Dear colleague,

Your pump-probe reading on GaN on SiC is one integral over the in-plane wave number. Its limits show how the reading depends on spot size, frequency and the parameters of the layers.

## The reading as an integral

I assume linear heat flow in laterally unbounded, isotropic layers. The heat is absorbed in a surface sheet without heat capacity, and no other heat crosses the surface. The signal is proportional to surface temperature, and both beams are Gaussian and coaxial. Oscillating quantities are real parts of complex amplitudes times $e^{+i\omega t}$. The radii $w_0$ (pump) and $w_1$ (probe) are those at which the intensity has fallen to $1/e^2$.

The absorbed flux has amplitude $\frac{2A}{\pi w_0^2}e^{-2r^2/w_0^2}$, where $A$ is the absorbed power amplitude. Its Hankel transform is

$$\int_0^\infty 2\pi r\,J_0(pr)\,\frac{2A}{\pi w_0^2}e^{-2r^2/w_0^2}\,dr=A\,e^{-p^2w_0^2/8}.$$

Let $G(p,\omega)$ be the surface temperature per unit surface flux at wave number $p$. The inverse transform gives

$$T(r)=\frac{A}{2\pi}\int_0^\infty p\,G\,e^{-p^2w_0^2/8}J_0(pr)\,dp.$$

The probe averages this with the normalised weight $\frac{2}{\pi w_1^2}e^{-2r^2/w_1^2}$, which turns $J_0(pr)$ into $e^{-p^2w_1^2/8}$. Hence

$$\boxed{T=\frac{A}{2\pi}\int_0^\infty p\,G(p,\omega)\,e^{-p^2W^2/8}\,dp,\qquad W^2=w_0^2+w_1^2.}$$

Exchanging the two radii leaves the reading unchanged.

For a film of thickness $d$ on a thick substrate, let $\kappa_j$ and $C_j$ be conductivity and heat capacity per volume, with $j=1$ for the film and $j=2$ for the substrate. Let $h$ be the interface conductance per area, and set $D_j=\kappa_j/C_j$, $\lambda_j=\sqrt{i\omega/D_j}$ and $q_j=\sqrt{p^2+\lambda_j^2}$, with positive real parts. The film sees the load $Z_L=1/h+1/(\kappa_2q_2)$. Solving $T''=q_1^2T$ in the film with this load at its lower face gives

$$G=Z_1\,\frac{Z_L+Z_1\tanh q_1d}{Z_1+Z_L\tanh q_1d},\qquad Z_1=\frac1{\kappa_1q_1}.$$

## Dimensional analysis

Linearity leaves $T/A$ as one quantity. With $\kappa_1,\kappa_2,C_1,C_2,h,d,w_0,w_1,\omega$ there are ten, built from three independent dimensions (watt per kelvin, metre, second). That makes seven groups, and merging the radii into $W$ removes one:

$$T=\frac{A}{\sqrt{2\pi}\,\kappa_1W}\;S\!\left(\Omega,\frac dW,\frac{\kappa_2}{\kappa_1},\frac{C_2}{C_1},\frac{\kappa_1}{hW}\right),\qquad \Omega=\frac{\omega W^2}{8D_1}.$$

The prefactor is the static reading on a half-space of film material, so $S=1$ there.

## Spot size and frequency on a half-space

With $G=1/(\kappa_1q_1)$, take $q_1$ as the integration variable. The integral becomes an error-function integral, and

$$S=e^{\zeta^2}\,\mathrm{erfc}\,\zeta,\qquad \zeta=\sqrt{i\Omega}.$$

**Small $\Omega$** (small spot or low frequency): $S=1-2\zeta/\sqrt\pi+\dots$. The magnitude of $T$ scales as $1/W$, and the phase is $-\sqrt{2\Omega/\pi}$ to leading order.

**Large $\Omega$** (large spot or high frequency): $S=\frac{1}{\sqrt\pi\,\zeta}\left(1-\frac1{2\zeta^2}+\dots\right)$. The magnitude scales as $1/W^2$. Since $\zeta^2=i\Omega$, the first correction is imaginary. It moves the phase to $-\pi/4+1/(2\Omega)$ and leaves the magnitude unchanged at that order.

The two leading magnitudes meet at $\Omega=1/\pi$, that is, at $\omega=8D_1/(\pi W^2)$.

The magnitude $|S|$ bends gradually from its static limit to the large-$\Omega$ law $1/\sqrt{\pi\Omega}$, and where these two meet the full result is only 0.64. The plot shows the half-space result against $\Omega$, which combines spot size, frequency and film diffusivity, so no other parameter has to be fixed.

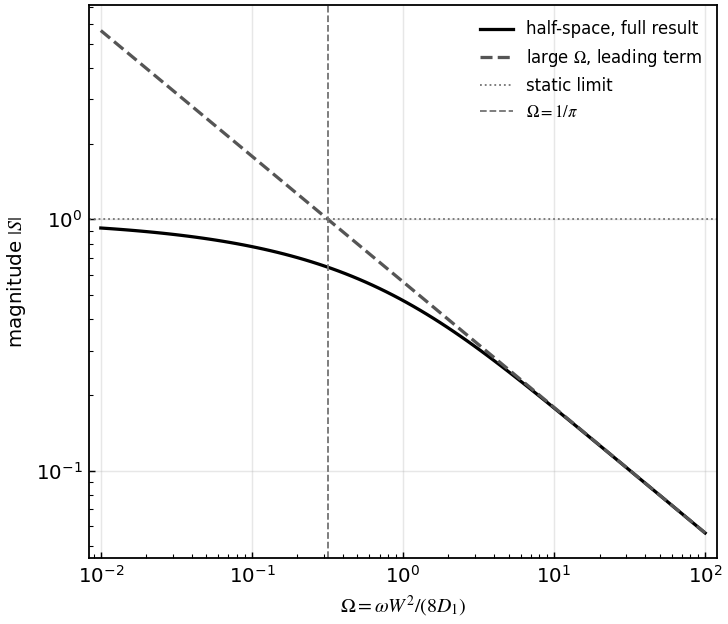

## The same limits with layers

**Large spot.** At fixed $\omega>0$, $G$ is smooth in $p^2$ near zero. Expanding it under the Gaussian gives

$$T=\frac{2A}{\pi W^2}\left[G(0,\omega)+\frac8{W^2}\left.\frac{\partial G}{\partial(p^2)}\right|_{p=0}+\dots\right].$$

The first term is one-dimensional heat flow, and the second is lateral spreading.

**Small spot.** At large $p$, $G$ approaches $1/(\kappa_1p)$. Subtracting this part leaves an integrable remainder, so as $W\to0$

$$T\to\frac{A}{\sqrt{2\pi}\,\kappa_1W}+\frac A{2\pi}\int_0^\infty\left(pG-\frac1{\kappa_1}\right)dp.$$

The layers below enter through a constant independent of $W$. For $\omega=0$ and perfect contact, the constant is $\frac{A}{2\pi\kappa_1d}\ln\frac{\kappa_1+\kappa_2}{2\kappa_2}$. It is negative when the substrate conducts better than the film.

**Low frequency.** Write $G=1/(\kappa_2q_2)+R$. For small $p$ and $\omega$, $R$ is bounded, and for $p^2\gg\omega/D_j$ its change with frequency is of order $\omega/p^2$. With the weight $p\,dp$ it therefore contributes at most order $\omega\ln(1/\omega)$. The first part is a substrate half-space, so

$$T(\omega)=T(0)-\frac{A}{2\pi\kappa_2}\sqrt{\frac{i\omega}{D_2}}+\dots$$

Film, interface and spot size all drop out of this leading correction.

**High frequency.** The film becomes a half-space, and $T\to\frac{2A}{\pi W^2}\frac{1}{\sqrt{i\omega\kappa_1C_1}}\left(1-\frac{4D_1}{i\omega W^2}+\dots\right)$, apart from the exponentially small echo derived next.

## Film thickness

**Thick film.** The formula for $G$ can be rewritten as

$$G=Z_1\frac{1+\Gamma e^{-2q_1d}}{1-\Gamma e^{-2q_1d}},\qquad \Gamma=\frac{Z_L-Z_1}{Z_L+Z_1}.$$

The leading relative correction is the echo $2\Gamma e^{-2q_1d}$.

**Thin film.** To first order in $d$,

$$G=Z_L+d\left[\frac1{\kappa_1}-(\kappa_1p^2+i\omega C_1)Z_L^2\right]+\dots$$

The first bracketed term is series resistance. The second is lateral conduction and heat storage in the film.

I place the crossover at $|q_1|d=1$ for $p=0$, which means $d=\sqrt{D_1/\omega}$.

## Interface and substrate

Define $\hat h$ by adding the impedances seen from the two sides of the interface:

$$\frac1{\hat h}=\frac1{\kappa_2q_2}+\frac{\coth q_1d}{\kappa_1q_1}.$$

Then, for every $h$,

$$G=G_{h=\infty}+\frac{\hat h^2}{\hat h+h}\,\frac{1}{(\kappa_1q_1\sinh q_1d)^2}.$$

**Large $h$:** the correction to perfect contact is $\hat h^2/h$ times the last factor.

**Small $h$:** $G$ falls below the insulated-film value $\coth(q_1d)/(\kappa_1q_1)$ by $h$ times the last factor.

The crossover is at $h=|\hat h|$.

The substrate admittance $Y=\kappa_2q_2$ and $h$ enter $Z_L$ symmetrically. The same formula therefore holds with $h$ and $Y$ exchanged, and the crossover is at $|Y|=|\hat y|$, where $1/\hat y=1/h+\coth(q_1d)/(\kappa_1q_1)$. The two substrate parameters act through

$$Y=\sqrt{i\omega\kappa_2C_2}\left(1+\frac{\kappa_2p^2}{2i\omega C_2}+\dots\right)\quad\text{or}\quad Y=\kappa_2p\left(1+\frac{i\omega C_2}{2\kappa_2p^2}+\dots\right).$$

The first form serves small $\kappa_2$ or large $C_2$, and the second large $\kappa_2$ or small $C_2$. So for small $\kappa_2$ the departure from an insulated film grows as $\sqrt{\kappa_2}$. For large $\kappa_2$ the departure from an ideal heat sink falls as $1/\kappa_2$. At the Gaussian's characteristic wave number $p=\sqrt8/W$, the two forms change over at $\omega=8D_2/W^2$.

## Your setting in numbers

I read your spots as $w_0=w_1=$ 8 µm, so $W=$ 11.3 µm, and the frequency $\omega/2\pi$ is 5 MHz. For GaN I use the compiled lattice conductivity 210 W/(m K) at 300 K (Toher 2017). The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| film heat capacity $C_1$ | 2.6 × 10⁶ J/(m³ K) |
| substrate conductivity $\kappa_2$ | 350 W/(m K) |
| substrate heat capacity $C_2$ | 2.2 × 10⁶ J/(m³ K) |
| interface conductance $h$ | 2 × 10⁸ W/(m² K) |
| film thickness $d$ | 2 µm |
| absorbed power amplitude $A$ | 1 mW |

The results below therefore belong to this model stack. It has $\Omega=$ 6.22, and its crossovers are:

| Crossover | Location | Your value |
|---|---|---|
| spreading to one-dimensional flow, half-space of film material | 0.256 MHz | 5 MHz |
| the same in spot size, at your frequency | $W=$ 2.56 µm | 11.3 µm |
| thin to thick film, in frequency | 3.21 MHz | 5 MHz |
| the same in thickness, at your frequency | 1.60 µm | 2 µm |
| two forms of $Y$ | 1.58 MHz | 5 MHz |
| interface, $\lvert\hat h\rvert$ at $p=0$ | 7.46 × 10⁷ W/(m² K) | 2 × 10⁸ W/(m² K) |
| substrate, $\lvert\hat y\rvert$ at $p=0$ | 9.64 × 10⁷ W/(m² K) | $\lvert Y\rvert=$ 1.56 × 10⁸ W/(m² K) |

Your values lie on the high side of every crossover in the table. The full integral gives an amplitude of 0.0392 K and a phase of −43.9 degrees. At zero frequency the same power amplitude would give 0.137 K.

One-dimensional flow alone misses the complex reading by 8.83 percent of its magnitude. With the first spreading correction, the miss shrinks to 2.13 percent. At $p=0$ the echo from below the film has relative size $|2\Gamma e^{-2q_1d}|=$ 0.0808. It carries all that the $p=0$ response says about interface and substrate to first order in $e^{-2q_1d}$.

The spot size needs its own error budget. Differentiating the boxed result at fixed $A$ gives

$$\frac{\partial\ln|T|}{\partial\ln W}=-\mathrm{Re}\,\frac{\int_0^\infty \tfrac14p^3W^2\,G\,e^{-p^2W^2/8}\,dp}{\int_0^\infty p\,G\,e^{-p^2W^2/8}\,dp}.$$

On a half-space this runs from $-1$ at small $\Omega$ to $-2$ at large $\Omega$. For your stack it is −1.95, so a small relative error in $W$ enters the amplitude multiplied by this number.

The echo's exponential factor at $p=0$ has magnitude $e^{-d\sqrt{2\omega/D_1}}$, which grows as $\omega$ falls. In the low-frequency limit, the slope of $T$ against $\sqrt\omega$ contains $A$ and the substrate combination $\sqrt{C_2}/\kappa_2^{3/2}$, with no film, interface or spot parameter.